## 1. Premises and conventions

**System.** A rigid, smooth, chemically uniform sphere of radius $R$ sits at the surface of a liquid bath with air above.

- The vertical unit vector $\hat z$ points from liquid to air. Far from the sphere the surface is flat, at height $z=0$.
- Subscripts: L liquid, V air, S solid. $A_{LV}$, $A_{SL}$, $A_{SV}$ are interfacial areas.
- The tensions are $\gamma$ (liquid–air), $\gamma_{SL}$ and $\gamma_{SV}$.
- The contact angle $\theta$ is measured through the liquid, with $0<\theta<\pi$. Write $c=\cos\theta$, so $-1<c<1$.

**Premises.**

1. Temperature and the chemical potentials of all dissolved species, surfactant included, are fixed by the bath. Each tension is the excess grand potential per area and stays constant as areas change.
2. Young's law holds:
$$\gamma_{SV}-\gamma_{SL}=\gamma c .$$
3. Gravity, line tension, contact-angle hysteresis, electric forces and thin-film forces are omitted.
4. Both fluids have the same pressure and are incompressible. Shifting fluid around the sphere then adds no pressure–volume term.
5. The bath is represented by a laterally periodic cell of horizontal area $A_0$, larger than the sphere's cross-section. Its side faces carry no energy.

**Quantity sought.** The work of entry is the grand potential with the sphere wholly in one fluid, minus that of the most stable trapped state. It is the least work an outside agent must supply.

## 2. Energy in terms of areas

The interfacial energy is
$$E=\gamma A_{LV}+\gamma_{SL}A_{SL}+\gamma_{SV}A_{SV}.$$

The sphere's area is shared between the fluids: $A_{SV}=4\pi R^2-A_{SL}$. Substitute this and use Young's law:
$$E=\gamma A_{LV}-\gamma c\,A_{SL}+4\pi R^2\gamma_{SV}.$$

Choose the sphere in air above a flat bath as the zero of energy. That state has $A_{LV}=A_0$ and $A_{SL}=0$. Relative to it,
$$W=\gamma\,(A_{LV}-A_0)-\gamma c\,A_{SL}.$$

The two detached states follow at once:

| State | $A_{LV}$ | $A_{SL}$ | $W$ |
|---|---|---|---|
| Sphere in air | $A_0$ | $0$ | $0$ |
| Sphere in liquid | $A_0$ | $4\pi R^2$ | $-4\pi R^2\gamma c$ |

## 3. Sphere cut by a flat surface

Put the sphere's centre at height $z=Rs$, with $-1\le s\le1$, and keep the liquid surface flat.

**Wetted area.** Let $u$ be the vertical component of the sphere's outward unit normal. A surface point has height $R(s+u)$, and it is wet when $u<-s$. A zone of width $du$ has area $2\pi R^2\,du$, so
$$A_{SL}=2\pi R^2\int_{-1}^{-s}du=2\pi R^2(1-s).$$

**Liquid–air area.** The sphere removes a disc of radius $R\sqrt{1-s^2}$ from the surface:
$$A_{LV}=A_0-\pi R^2(1-s^2).$$

**Energy.** Insert both areas into $W$:
$$W(s)=-\pi R^2\gamma\left[(1-s^2)+2c(1-s)\right].$$

Expand and complete the square:
$$W(s)=\pi R^2\gamma\left[s^2+2cs-1-2c\right]
=\pi R^2\gamma\left[(s+c)^2-(1+c)^2\right].$$

**Minimum.** The square vanishes at
$$s_0=-c,\qquad W_0=-\pi R^2\gamma(1+c)^2 .$$

Since $|c|<1$, this point lies inside the allowed interval. For $\theta<90^\circ$ the centre lies below the surface, at depth $R\cos\theta$.

**Contact-angle check.** At $s_0$ the contact line lies at $u=c$. There the sphere's normal makes the angle $\theta$ with $\hat z$. The downward tangent to the sphere is perpendicular to this normal, so it makes the same angle $\theta$ with the outward horizontal direction along the liquid surface. This angle encloses liquid. The flat surface therefore meets the sphere at the angle required by Young's law.

## 4. No curved surface gives a lower energy

Section 3 minimised over flat surfaces. The following bound covers every piecewise smooth liquid shape that fills the bottom of the cell and leaves its top in air.

Apply the divergence theorem to the constant field $\hat z$ in the liquid region. Its divergence is zero, so its total outward flux is zero. The contributions are:

- liquid–air surface: $\int_{LV}n_z\,dA$, with $n$ pointing out of the liquid;
- bottom of the cell: $-A_0$;
- periodic side faces: zero in sum;
- wetted solid: $-\int_{SL}u\,dA$, because the normal out of the liquid points into the sphere.

Hence
$$\int_{LV}n_z\,dA=A_0+\int_{SL}u\,dA .$$

A unit vector has $n_z\le1$, so the left side is at most $A_{LV}$:
$$A_{LV}\ge A_0+\int_{SL}u\,dA .$$

Insert this into $W$:
$$W\ge\gamma\int_{SL}(u-c)\,dA .$$

The integrand is negative where $u<c$ and non-negative elsewhere. The integral is therefore smallest when the wetted part is the whole zone $u<c$:
$$W\ge2\pi R^2\gamma\int_{-1}^{c}(u-c)\,du=-\pi R^2\gamma(1+c)^2=W_0 .$$

The flat state $s_0=-c$ attains this bound. It is the most stable state among all the shapes considered, menisci included.

## 5. The two works of entry

**Into the air.** Subtract $W_0$ from the energy of the sphere in air:
$$\Delta E_{\rm air}=0-W_0=\pi R^2\gamma\,(1+\cos\theta)^2 .$$

**Into the liquid.** Subtract $W_0$ from the energy of the sphere in liquid:
$$\Delta E_{\rm liq}=-4\pi R^2\gamma c+\pi R^2\gamma(1+c)^2 .$$

Since $(1+c)^2-4c=(1-c)^2$,
$$\boxed{\;\Delta E_{\rm liq}=\pi R^2\gamma\,(1-\cos\theta)^2,\qquad
\Delta E_{\rm air}=\pi R^2\gamma\,(1+\cos\theta)^2\;}$$

Both are positive for $0<\theta<\pi$. Their difference is
$$\Delta E_{\rm air}-\Delta E_{\rm liq}=4\pi R^2\gamma\cos\theta ,$$
so for $\theta<90^\circ$ the liquid is the easier exit.

**Small angles.** With $1-\cos\theta\simeq\theta^2/2$, $\theta$ in radians,
$$\Delta E_{\rm liq}\simeq\tfrac14\pi R^2\gamma\,\theta^4\qquad(\theta\to0).$$
In this limit, halving the angle at fixed $R$ and $\gamma$ divides the liquid-side work by 16.

## 6. Work of entry as a barrier

Along the flat-surface path,
$$\frac{dW}{ds}=2\pi R^2\gamma\,(s+c).$$

As $s$ falls from $-c$ to $-1$, $W$ rises steadily from $W_0$ to the energy of the sphere in liquid. Further descent changes no area, so $W$ then stays constant. The highest energy on this path is its end value.

Any other path to the same end must also reach that end value. The lowest possible barrier for entering the liquid is therefore $\Delta E_{\rm liq}$. The same argument for $s$ rising from $-c$ to $1$ gives $\Delta E_{\rm air}$ for entering the air.

In the reverse direction the flat path runs downhill from first contact. Within the premises, a sphere that touches the surface from either side can be captured without a barrier.

## 7. Effect of surfactant

Surfactant can change both $\gamma$ and $\theta$. To separate one effect, let it change $\gamma$ while $w=\gamma_{SV}-\gamma_{SL}$ stays fixed, with $|w|<\gamma$. Then $c=w/\gamma$, and
$$\Delta E_{\rm liq}=\pi R^2\,\frac{(\gamma-w)^2}{\gamma}.$$

Differentiate at fixed $w$:
$$\frac{\partial\Delta E_{\rm liq}}{\partial\gamma}
=\pi R^2\left(1-\frac{w^2}{\gamma^2}\right)=\pi R^2\sin^2\theta>0 .$$

Lowering $\gamma$ at fixed $w$ therefore weakens trapping against entry into the liquid. If adsorption on the solid also changes $w$, the boxed result still applies with the new $\gamma$ and $\theta$.

## 8. Persistence and arrival at a wafer

**Thermal escape.** Add a rate premise: a trapped sphere enters the liquid at the rate
$$k=\nu\exp\left(-\frac{\Delta E_{\rm liq}}{k_BT}\right),$$
with attempt rate $\nu$. Call the sphere persistent over a time $\tau$ against this exit if $k\tau<1$. For $\nu\tau>1$, taking logarithms gives
$$\Delta E_{\rm liq}>k_BT\ln(\nu\tau).$$

Insert the boxed result and take the positive root:
$$1-\cos\theta>\sqrt{\frac{k_BT\ln(\nu\tau)}{\pi R^2\gamma}} .$$

Take the right side to be less than 1. Because $1-\cos\theta$ increases with $\theta$ on $(0,\pi)$, the condition means $\theta>\theta^*$, with
$$\theta^*=\arccos\left[1-\sqrt{\frac{k_BT\ln(\nu\tau)}{\pi R^2\gamma}}\,\right]<90^\circ .$$

For $\theta^*<\theta<90^\circ$ the air exit has the higher barrier. With the same attempt rate, it meets the persistence condition too.

**Arrival.** A wafer passes through the bath surface at speed $V$ relative to the contact line. Let trapped spheres, $\Sigma$ per surface area, move with the liquid surface toward that line at speed $v_s>0$ relative to it.

In a time $dt$, a line of length $\ell$ receives $\Sigma v_s\ell\,dt$ spheres. Meanwhile, an area $V\ell\,dt$ of one wafer face crosses the line. The number of arrivals per wafer area is
$$N_A=\frac{\Sigma v_s}{V}.$$

This holds for immersion and for withdrawal, with the corresponding $v_s$. Persistent surface particles can thus meet the wafer in both steps. $N_A$ counts arrivals; attachment would require a further premise about the forces between particle and wafer.

## 9. Numerical illustration

An alumina particle, modelled as a sphere of diameter 80 nm, sits at a surfactant-laden rinse surface at 295 K. Its contact angle is 40°. The model takes an assumed surface tension of 0.035 N/m and an assumed attempt rate of 10⁹ s⁻¹. The waiting time is 600 s.

**Position.** The radius is $R=$ 40 nm. The centre lies $R\cos\theta=$ 30.6 nm below the surface, and the top of the particle stands $R(1-\cos\theta)=$ 9.36 nm above it.

**Energy scale.** $\pi R^2\gamma=$ 1.76 × 10⁻¹⁶ J.

| Exit | Angular factor | Work / J | Work / $k_BT$ |
|---|---|---|---|
| Into liquid | 0.0547 | 9.63 × 10⁻¹⁸ | 2360 |
| Into air | 3.12 | 5.49 × 10⁻¹⁶ | 1.35 × 10⁵ |

**Persistence.** The condition requires a barrier of $\ln(\nu\tau)=$ 27.1 in units of $k_BT$. The liquid-side barrier exceeds this, with $\log_{10}(k\tau)=$ −1020. The threshold angle is $\theta^*=$ 12.9°, below the particle's contact angle. In this model the particle remains trapped against thermal escape over the waiting time, and surface flow toward the contact line can carry it to the wafer.

The plot below shows both works of entry, in units of $k_BT$, against the contact angle, with the diameter held at 80 nm, the surface tension at 0.035 N/m and the temperature at 295 K. The liquid-side work rises steeply with $\theta$ and passes the barrier required for the waiting time at $\theta^*=$ 12.9°, while the air-side work falls as $\theta$ grows.

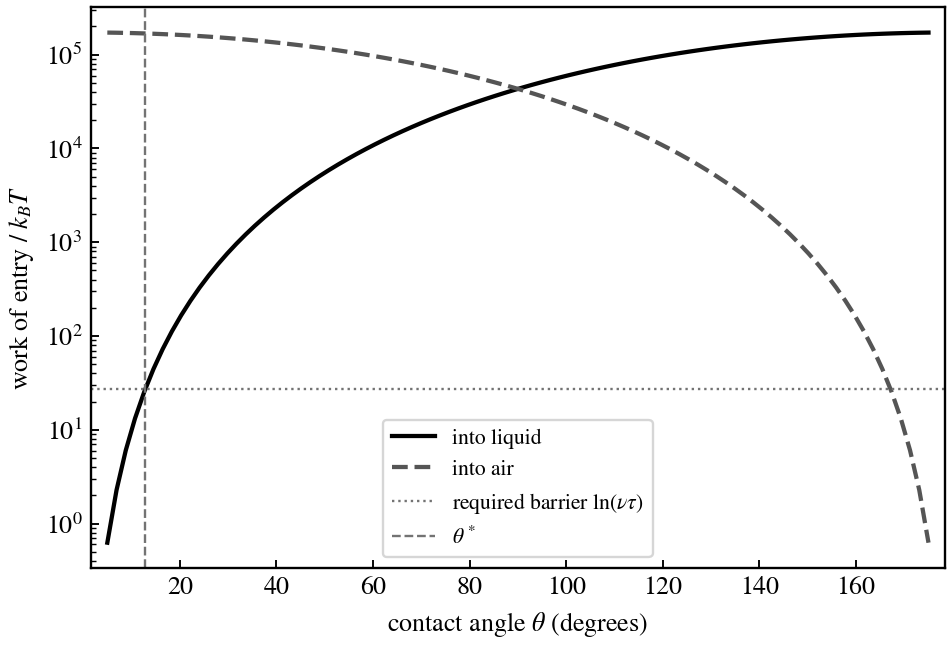

